# Fraction of chains without a bound acid generator

A resist for ArF exposure is modelled here as a methacrylate terpolymer. Two kinds of repeat unit carry an acid-labile group and a polar group. The third carries a covalently bound fluorosulfonate anion, paired with a photosensitive cation. This third kind is called a generator unit, and the other two together are called plain units. No free acid generator is added.

A chain made of plain units alone forms no acid from its own units. Acid-catalysed deprotection of such a chain therefore needs acid that was formed on another chain. Two questions follow: what share of the chains is generator-free, and what share of the polymer do these chains hold?

## Model, conventions and result

- The composition is random. Each repeat unit is a generator unit with probability $f$, independently of all other units and of the chain length, with $0\le f<1$.
- The chain length $n$, counted in repeat units, follows the most-probable distribution with propagation probability $p$, where $0<p<1$:

$$P_n=(1-p)\,p^{\,n-1},\qquad n=1,2,3,\dots$$

- The number fraction $g$ is the number of generator-free chains divided by the number of all chains.
- The weight fraction $w$ is the number of repeat units in generator-free chains divided by the number of all repeat units. It equals the mass fraction when all repeat units have the same mass and end groups are left out. Unequal masses are treated further below.

The number-average length is $N=\sum_n nP_n=1/(1-p)$. The result to be derived is

$$g=\frac{(1-f)(1-p)}{1-p(1-f)},\qquad w=\frac{g^2}{1-f}.$$

## Derivation 1: sum over chain lengths

This route sorts the chains by length, finds the generator-free share of each length, and adds up.

**Step 1: one length.** A chain of $n$ units is generator-free when all $n$ units are plain. The units are independent, so this has probability $(1-f)^n$.

**Step 2: number fraction.** Weight each length by its share of the chains:

$$g=\sum_{n=1}^{\infty}P_n(1-f)^n=(1-p)(1-f)\sum_{n=1}^{\infty}x^{\,n-1},\qquad x=p(1-f).$$

Since $0<x<1$, the geometric series converges to $1/(1-x)$. Hence

$$g=\frac{(1-p)(1-f)}{1-p(1-f)}.$$

**Step 3: units in generator-free chains.** A chain of length $n$ contributes $n$ units. Per chain of the whole polymer, the generator-free chains contribute

$$U_0=\sum_{n=1}^{\infty}nP_n(1-f)^n=(1-p)(1-f)\sum_{n=1}^{\infty}n\,x^{\,n-1}.$$

The last sum is the derivative of a geometric series:

$$\sum_{n=1}^{\infty}n\,x^{\,n-1}=\frac{d}{dx}\sum_{n=1}^{\infty}x^n=\frac{d}{dx}\,\frac{x}{1-x}=\frac{1}{(1-x)^2}.$$

Therefore

$$U_0=\frac{(1-p)(1-f)}{(1-x)^2}.$$

**Step 4: weight fraction.** The whole polymer has $N=1/(1-p)$ units per chain. Division gives

$$w=\frac{U_0}{N}=\frac{(1-f)(1-p)^2}{[1-p(1-f)]^2}.$$

The square of $g$ is $(1-f)^2(1-p)^2/[1-p(1-f)]^2$. Dividing it by $1-f$ reproduces $w$, so $w=g^2/(1-f)$.

## Derivation 2: a walk along the units

This route uses no sum over lengths. It stands at one unit and asks what a walker meets on the way to the chain end.

**Step 1: junctions.** Lay all chains end to end in random order. Between neighbouring units there is a junction, which is either a bond inside a chain or a cut between two chains. Let each junction be a bond with probability $p$ and a cut with probability $1-p$, independently of the other junctions and of the composition. A chain that starts after a cut has $n$ units when $n-1$ bonds are followed by a cut. This has probability $p^{\,n-1}(1-p)$, so the junction picture describes the same polymer.

**Step 2: a balance for one direction.** Let $s$ be the probability that a walker who starts at some unit and moves right reaches the chain end without meeting a generator unit. The starting unit itself is not counted. At the first junction there are two cases:

- With probability $1-p$ the junction is a cut. The chain has ended, and the walk has succeeded.
- With probability $p$ the junction is a bond. The next unit must be plain, which has probability $1-f$. The walker then faces the same problem again, with success probability $s$.

Adding the two cases gives

$$s=(1-p)+p(1-f)\,s.$$

Since $p(1-f)<1$, this linear equation has one solution:

$$s=\frac{1-p}{1-p(1-f)}.$$

**Step 3: pick a chain.** To give every chain the same chance, pick its left end unit. Each chain has one such unit. The chain is generator-free when this unit is plain and the walk to the right succeeds:

$$g=(1-f)\,s=\frac{(1-f)(1-p)}{1-p(1-f)}.$$

**Step 4: pick a unit.** To weight each chain by its number of units, pick any unit of the polymer at random. Its chain is generator-free when three independent conditions hold:

- the picked unit is plain, with probability $1-f$;
- the walk to the right succeeds, with probability $s$;
- the walk to the left succeeds, also with probability $s$, because the junctions and the composition have the same statistics in both directions.

Hence

$$w=(1-f)\,s^2=\frac{[(1-f)s]^2}{1-f}=\frac{g^2}{1-f}.$$

The square now has a direct meaning. A chain picked by its end has one arm to check, while a chain picked through a random unit has two. The factor $1-f$ in the denominator removes the double count of the picked unit.

## What each route assumes

Both routes assume that generator units are placed independently with the same $f$, and that composition and length are independent. Both identify probabilities with fractions, which takes a large number of chains.

**Derivation 1** also needs the list of length probabilities $P_n$. It makes no statement about how the chains were formed. Its first step holds for any length distribution, so another $P_n$ with a finite mean can be inserted into

$$g=\sum_n P_n(1-f)^n,\qquad w=\frac{\sum_n nP_n(1-f)^n}{\sum_n nP_n}.$$

The closed result then changes with the sums.

**Derivation 2** also needs independent junctions with one value of $p$. The phrase "the same problem again" rests on this: after a bond, the remaining length must have the same distribution as before. If all chains had one fixed length greater than one, each step would leave fewer units to go, and the balance for $s$ would not close.

The second route does extend to a composition with memory. Suppose that, along a chain, a plain unit is followed by a plain unit with probability $q$, and that plain and generator units form a stationary two-state Markov chain independent of the junctions. A run of $m$ plain units then has probability $(1-f)q^{\,m-1}$, wherever the picked unit lies in the run. Each further unit contributes $q$ in place of $1-f$, so

$$s=\frac{1-p}{1-pq},\qquad g=(1-f)s,\qquad w=(1-f)s^2.$$

The relation $w=g^2/(1-f)$ survives, although $g$ itself changes. For $q=1-f$ the random case returns. For $q>1-f$ the generator units cluster, and both fractions rise at fixed $f$ and $p$.

## Forms for design work

Chain length is easier to specify than $p$. Dividing numerator and denominator of $g$ by $1-p$, and using $p/(1-p)=N-1$, gives

$$g=\frac{1-f}{1+f(N-1)},\qquad w=\frac{1-f}{[1+f(N-1)]^2}.$$

The ratio of the two is

$$\frac{w}{g}=s=\frac{1}{1+f(N-1)}.$$

For $f>0$ this is below one, so generator-free chains hold a smaller share of the units than of the chains. They are the shorter ones on average: their mean length is $U_0/g=1/[1-p(1-f)]=sN$.

**Unequal unit masses.** Let $m_0$ be the mean mass of a plain unit and $m_g$ the mass of a generator unit including its cation. The mean mass per unit of the whole polymer is $(1-f)m_0+fm_g$. In generator-free chains it is $m_0$, provided that the two plain kinds are also placed at random. The mass fraction is therefore

$$w_m=w\,\frac{m_0}{(1-f)m_0+f\,m_g}.$$

For $m_g>m_0$ and $f>0$ it lies below $w$.

## Worked example

Take a model terpolymer with an assumed generator fraction $f=$ 0.05 and an assumed number-average length $N=$ 40. The propagation probability is $p=1-1/N=$ 0.975, and the mean number of generator units per chain is $fN=$ 2.

1. The one-arm probability is $s=$ 0.339.
2. The number fraction is $g=(1-f)s=$ 0.322.
3. The weight fraction is $w=g^2/(1-f)=$ 0.109.
4. The mean length of generator-free chains is $sN=$ 13.6 units.

With assumed unit masses $m_0=$ 200 amu and $m_g=$ 500 amu, the mass fraction is $w_m=$ 0.102.

The next table keeps $f$ and varies the assumed length.

| $N$ | $fN$ | $g$ | $w$ |
|---|---|---|---|
| 20 | 1 | 0.487 | 0.250 |
| 40 | 2 | 0.322 | 0.109 |
| 80 | 4 | 0.192 | 0.0388 |

**Effect of the length spread.** If every chain had exactly $N=$ 40 units, both fractions would equal $(1-f)^N=$ 0.129. The most-probable distribution gives a larger number fraction. This follows from Jensen's inequality, because $(1-f)^n$ is a convex function of $n$. The weight fraction in this example is smaller than the single-length value.

The fractions $g$ and $w$ of the most-probable distribution are compared here with the single-length value $(1-f)^N$, as functions of $N$ at fixed $f=$ 0.05. The number fraction stays above the single-length curve for all $N>1$, and the gap widens on the logarithmic scale. The weight fraction starts below that curve and crosses it near $N=$ 48, so for longer chains the length spread raises both fractions.

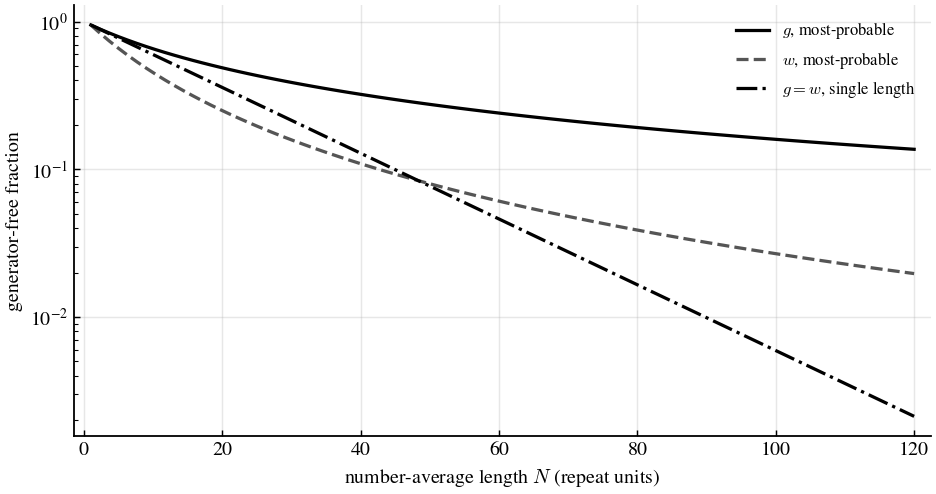

**Effect of clustering.** With an assumed $q=$ 0.97, and $f$ and $N$ as in the worked example, the fractions become $g=$ 0.438 and $w=$ 0.202. The average loading is unchanged, yet more chains lack a generator.

## Exercises with solutions

**1. Length for a target.** The weight fraction in the model with $f=$ 0.05 shall be 0.05. Which $N$ is needed?

*Solution.* Solve $w=(1-f)/[1+f(N-1)]^2$ for $N$ and take the positive root:

$$N=1+\frac{1}{f}\left(\sqrt{\frac{1-f}{w}}-1\right).$$

This gives $N=$ 68.2.

**2. Chains joined in pairs.** Each chain is now made by joining two independent chains end to end. Each part follows the most-probable distribution with mean length 20, and $f$ stays the same. What is the number fraction of generator-free chains?

*Solution.* The joined chain is generator-free when both parts are. The parts are independent, so the fraction is the square of the table value for $N=$ 20, which is 0.237. The joined chains have a mean length of 40 units, as in the worked example. Their generator-free number fraction lies between the single-length value 0.129 and the most-probable value 0.322.